# Rutherford scattering and cut-off Coulomb cross sections

**Result.** An O$^-$ ion meets an O$_2^+$ ion in the core of an electronegative discharge. With reduced mass $m_r$, relative speed $g$ at large separation and charges $q_1$, $q_2$, define

$$b_0=\frac{q_1q_2}{4\pi\varepsilon_0 m_r g^2},\qquad a=|b_0|,\qquad L=\frac{\lambda_D}{a}.$$

The scattering angle $\chi$ at impact parameter $b$ and the differential cross section are

$$\tan\frac{\chi}{2}=\frac{a}{b},\qquad \frac{d\sigma}{d\Omega}=\frac{a^2}{4\sin^4(\chi/2)}.$$

Cutting the impact parameter off at the Debye length, $b\le\lambda_D$, gives the transport cross sections

$$Q_1=2\pi a^2\ln(1+L^2),\qquad Q_2=4\pi a^2\left[\ln(1+L^2)-\frac{L^2}{1+L^2}\right],$$

and $Q_2/Q_1$ tends to two as $L\to\infty$.

## Conventions and shared premises

- The ions are classical, non-relativistic point charges. They collide elastically, two at a time, and no other force acts on the pair.
- The vector $\mathbf r$ points from O$_2^+$ to O$^-$. The relative motion is that of one particle of mass $m_r=m_1m_2/(m_1+m_2)$ in the force $\kappa\hat{\mathbf r}/r^2$, with $\kappa=q_1q_2/(4\pi\varepsilon_0)=b_0m_rg^2$.
- For this pair $q_1q_2=-e^2$, so $b_0<0$: the force is attractive. The signed deflection $\Theta$ is positive for repulsion and negative for attraction, and $\chi=|\Theta|$ lies between $0$ and $\pi$.
- The transport cross sections are $Q_l=\int(1-\cos^l\chi)\,d\sigma$ for $l=1,2$, with no further prefactor.
- Cut-off model: a pair with $b\le\lambda_D$ is deflected by the full, unscreened Coulomb force. A pair with $b>\lambda_D$ is not deflected. The formula for $d\sigma/d\Omega$ then holds for $\chi\ge\chi_{\min}$, where $\tan(\chi_{\min}/2)=1/L$, and there is no scattering into smaller non-zero angles.

The single value $b=0$ is left out. It covers no area in the impact plane and so contributes nothing to a cross section.

## Derivation A: energy integral, then a sum over impact parameters

**Step 1: the radial equation.** The angular momentum is $m_rbg$, so the angular speed is $bg/r^2$. Conservation of energy reads

$$\frac{m_r\dot r^2}{2}+\frac{m_rb^2g^2}{2r^2}+\frac{\kappa}{r}=\frac{m_rg^2}{2} .$$

Inserting $\kappa=b_0m_rg^2$ gives

$$\dot r^2=g^2\left(1-\frac{b^2}{r^2}-\frac{2b_0}{r}\right).$$

**Step 2: the swept angle.** At a given $r$, the inward and outward radial speeds are equal. The two halves of the orbit therefore sweep equal angles, and with closest distance $r_m$ the total is

$$\Phi=2\int_{r_m}^{\infty}\frac{b\,dr}{r^2\sqrt{1-b^2/r^2-2b_0/r}} .$$

Put $u=b/r$ and $\beta=b_0/b$. Completing the square under the root gives

$$\Phi=2\int_0^{u_1}\frac{du}{\sqrt{1+\beta^2-(u+\beta)^2}},\qquad u_1=\sqrt{1+\beta^2}-\beta .$$

The antiderivative is $\arcsin\left[(u+\beta)/\sqrt{1+\beta^2}\right]$. It equals $\pi/2$ at $u_1$ and $\arctan\beta$ at $0$, so

$$\Phi=\pi-2\arctan\beta .$$

**Step 3: the deflection.** A straight path sweeps the angle $\pi$. The deflection is the difference,

$$\Theta=\pi-\Phi=2\arctan\frac{b_0}{b},$$

and its magnitude obeys $\tan(\chi/2)=a/b$.

**Step 4: the differential cross section.** The angle $\chi$ falls steadily as $b$ grows, so each $\chi$ belongs to one $b=a\cot(\chi/2)$. The ring $2\pi b\,|db|$ scatters into the solid angle $2\pi\sin\chi\,|d\chi|$. With $|db/d\chi|=a/[2\sin^2(\chi/2)]$,

$$\frac{d\sigma}{d\Omega}=\frac{b}{\sin\chi}\left|\frac{db}{d\chi}\right|
=\frac{a\cot(\chi/2)}{2\sin(\chi/2)\cos(\chi/2)}\,\frac{a}{2\sin^2(\chi/2)}
=\frac{a^2}{4\sin^4(\chi/2)} .$$

**Step 5: the transport integrals.** Let $w=b^2/a^2$, so that $2\pi b\,db=\pi a^2\,dw$ and $w$ runs from $0$ to $L^2$. From $\tan^2(\chi/2)=1/w$ follow

$$1-\cos\chi=\frac{2}{1+w},\qquad 1-\cos^2\chi=\frac{4w}{(1+w)^2}.$$

The first integral is

$$Q_1=2\pi a^2\int_0^{L^2}\frac{dw}{1+w}=2\pi a^2\ln(1+L^2).$$

For the second, split $w/(1+w)^2=1/(1+w)-1/(1+w)^2$:

$$Q_2=4\pi a^2\int_0^{L^2}\left[\frac{1}{1+w}-\frac{1}{(1+w)^2}\right]dw
=4\pi a^2\left[\ln(1+L^2)-\frac{L^2}{1+L^2}\right].$$

## Derivation B: velocity vector, then a sum over velocity transfers

This route starts again from the equation of motion and uses no result of derivation A.

**Step 1: velocity as a function of angle.** Let the particle arrive from $x=-\infty$ with velocity $(g,0)$ and $y=b>0$. Its polar angle $\theta$ starts at $\pi$ and decreases, because the conserved angular momentum gives $r^2\dot\theta=-bg$. Dividing the acceleration $b_0g^2\hat{\mathbf r}/r^2$ by $\dot\theta$ removes $r$:

$$\frac{d\mathbf v}{d\theta}=-\frac{b_0g}{b}\,(\cos\theta,\ \sin\theta).$$

Integrating from $\theta=\pi$, where $\mathbf v=(g,0)$, gives

$$\mathbf v(\theta)=g\left(1-\frac{b_0}{b}\sin\theta,\ \ \frac{b_0}{b}(1+\cos\theta)\right).$$

The tip of the velocity vector moves on a circle of radius $ag/b$.

**Step 2: where the orbit ends.** The component of $\mathbf v$ along $\hat{\boldsymbol\theta}=(-\sin\theta,\cos\theta)$ is $r\dot\theta=-bg/r$. Projecting the velocity found above yields the orbit,

$$\frac1r=\frac1b\left[\sin\theta-\frac{b_0}{b}(1+\cos\theta)\right]
=\frac{2}{b}\cos\frac\theta2\left[\sin\frac\theta2-\frac{b_0}{b}\cos\frac\theta2\right].$$

The right side is zero at $\theta=\pi$, the incoming end. As $\theta$ decreases it stays positive until the bracket vanishes, at

$$\tan\frac{\Theta}{2}=\frac{b_0}{b},\qquad -\pi<\Theta<\pi .$$

Here $r\to\infty$ again. The transverse velocity is zero, and the radial velocity is

$$g\left(\cos\Theta+\frac{b_0}{b}\sin\Theta\right)=g\left(\cos\Theta+2\sin^2\frac\Theta2\right)=g .$$

The particle leaves in the direction $\Theta$ with its initial speed.

**Step 3: cross section per velocity transfer.** The magnitude of the velocity change obeys $|\Delta\mathbf v|/g=2\sin(\chi/2)$. Use its scaled square as the variable:

$$s=\left(\frac{|\Delta\mathbf v|/g}{2}\right)^2=\sin^2\frac\chi2=\frac{a^2}{a^2+b^2}.$$

Transfers larger than $s$ come from a disc in the impact plane, of area

$$\Sigma(s)=\pi b^2=\pi a^2\left(\frac1s-1\right).$$

The cross section for transfers between $s$ and $s+ds$ is therefore

$$d\sigma=-\frac{d\Sigma}{ds}\,ds=\pi a^2\frac{ds}{s^2}.$$

Since $s=(1-\cos\chi)/2$, the solid angle is $d\Omega=4\pi\,ds$. Division gives $d\sigma/d\Omega=a^2/(4s^2)$, the Rutherford formula.

**Step 4: the transport integrals.** The cut-off $b=\lambda_D$ becomes a smallest transfer $s_{\min}=1/(1+L^2)$. The weights are $1-\cos\chi=2s$ and $1-\cos^2\chi=4s(1-s)$, so

$$Q_1=2\pi a^2\int_{s_{\min}}^{1}\frac{ds}{s}=2\pi a^2\ln\frac{1}{s_{\min}},$$

$$Q_2=4\pi a^2\int_{s_{\min}}^{1}\left(\frac1s-1\right)ds=4\pi a^2\left[\ln\frac1{s_{\min}}-(1-s_{\min})\right].$$

Inserting $s_{\min}$ reproduces both formulas of the result.

## The ratio and its limit

Dividing the two cross sections gives

$$\frac{Q_2}{Q_1}=2-\frac{2L^2}{(1+L^2)\ln(1+L^2)} .$$

The subtracted term is positive, so the ratio lies below two for every finite $L$. As $L\to\infty$, the factor $L^2/(1+L^2)$ tends to one while the logarithm grows without bound. The ratio therefore tends to two, with a deficit that shrinks as $1/\ln L$.

The same logarithm shows which collisions matter. Deflections beyond $\pi/2$ need $b<a$. Ending the $Q_1$ integral at $b=a$ gives $2\pi a^2\ln2$, which is the fraction $\ln2/\ln(1+L^2)$ of $Q_1$.

The plot below shows the ratio $Q_2/Q_1$ and this fraction against $L$, the only parameter on which they depend. The ratio climbs quickly at first and then creeps towards two: at $L=$ 1.00 × 10⁶ it has reached only 1.93. Over the same range the share of deflections beyond $\pi/2$ falls from one to 0.025.

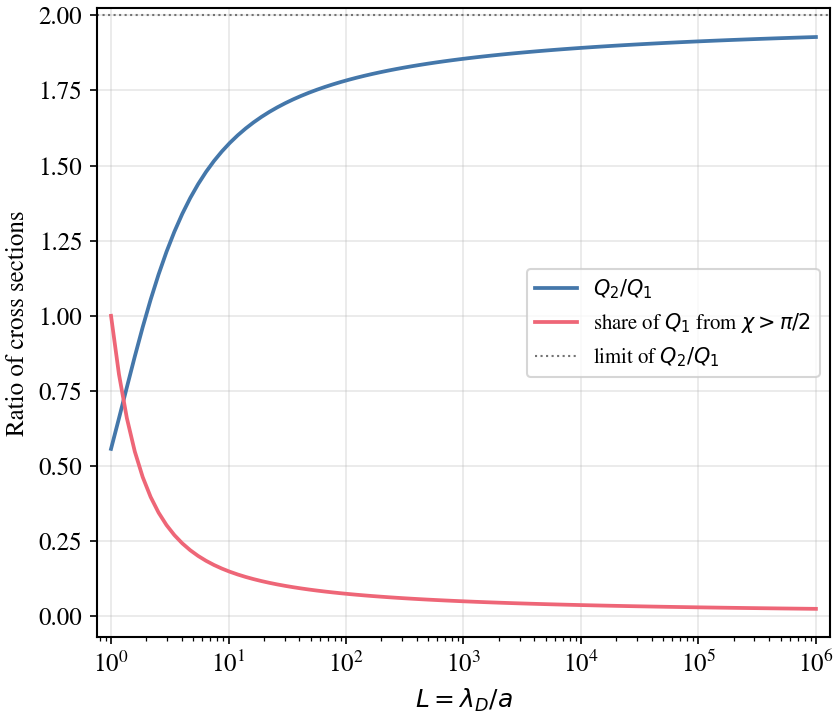

## Worked numbers for a model core

Take masses of 16 amu for O$^-$ and 32 amu for O$_2^+$. The discharge is a model with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Common ion temperature $T_i$ | 500 K |
| Electron temperature $k_BT_e$ | 3 eV |
| Electron density $n_e$ | 10¹⁵ m$^{-3}$ |
| O$^-$ density $n_-$ | 10¹⁶ m$^{-3}$ |

Quasineutrality with O$_2^+$ as the one positive species sets $n_+=n_e+n_-$. The cut-off length is defined here with all three charged species:

$$\frac1{\lambda_D^2}=\frac{e^2}{\varepsilon_0}\left(\frac{n_e}{k_BT_e}+\frac{n_-+n_+}{k_BT_i}\right).$$

For $g$, take the root-mean-square relative speed of two Maxwellian ion populations at $T_i$, which satisfies $m_rg^2=3k_BT_i$. The formulas then give:

| Quantity | Model result |
|---|---|
| $g$ | 1080 m/s |
| $b_0$ | −11.1 nm |
| $\lambda_D$ | 10.6 µm |
| $L$ | 956 |
| $Q_1$ | 1.07 × 10⁴ nm$^2$ |
| $Q_2$ | 1.98 × 10⁴ nm$^2$ |
| $Q_2/Q_1$ | 1.854 |
| Share of $Q_1$ from $\chi>\pi/2$ | 5.05 % |

In this model, deflections below $\pi/2$ supply most of $Q_1$.

Now double $g$ at fixed $\lambda_D$. Since $a\propto g^{-2}$, $a$ falls to one quarter and $L$ rises fourfold. $Q_1$ is multiplied by

$$\frac{1}{4^2}\,\frac{\ln[1+(4L)^2]}{\ln(1+L^2)},$$

which is 0.0751 here. The logarithm offsets part of the fall of $a^2$.

## What each route assumes

Both routes rest on the shared premises above, including the sharp cut-off. Their agreement checks the mechanics and the integrals. It does not test the cut-off, which enters both as an input.

| | Derivation A | Derivation B |
|---|---|---|
| Mechanical input | Conservation of energy and of angular momentum | Equation of motion and conservation of angular momentum |
| Where the Coulomb law enters | The potential $\kappa/r$ in the radial equation | The $1/r^2$ force, which cancels $r^2$ in $d\mathbf v/d\theta$ |
| Equal initial and final speeds | Follow from the assumed energy conservation | Follow from the integrated velocity |
| Symmetry of the orbit | Used, after being derived from $\dot r^2$ | Not used |
| Integration variable | Impact parameter, $b\le\lambda_D$ | Velocity transfer, $s\ge s_{\min}$ |

For another central potential $V(r)$ with a single turning point, the swept-angle integral of route A keeps its form, with $2b_0/r$ replaced by $V(r)/E$, where $E=m_rg^2/2$. Route B does not carry over in this way: for a force proportional to $r^{-n}$ with $n\ne2$, a factor $r^{2-n}$ remains in $d\mathbf v/d\theta$, and the velocity cannot be integrated over $\theta$ before the orbit is known.

The sign of $q_1q_2$ decides the side to which the particle is deflected. It drops out of $\chi$, $d\sigma/d\Omega$, $Q_1$ and $Q_2$, which depend on $b_0$ through its magnitude. A repelling pair with the same $|q_1q_2|$, $m_rg^2$ and $\lambda_D$ therefore has the same cross sections in this model.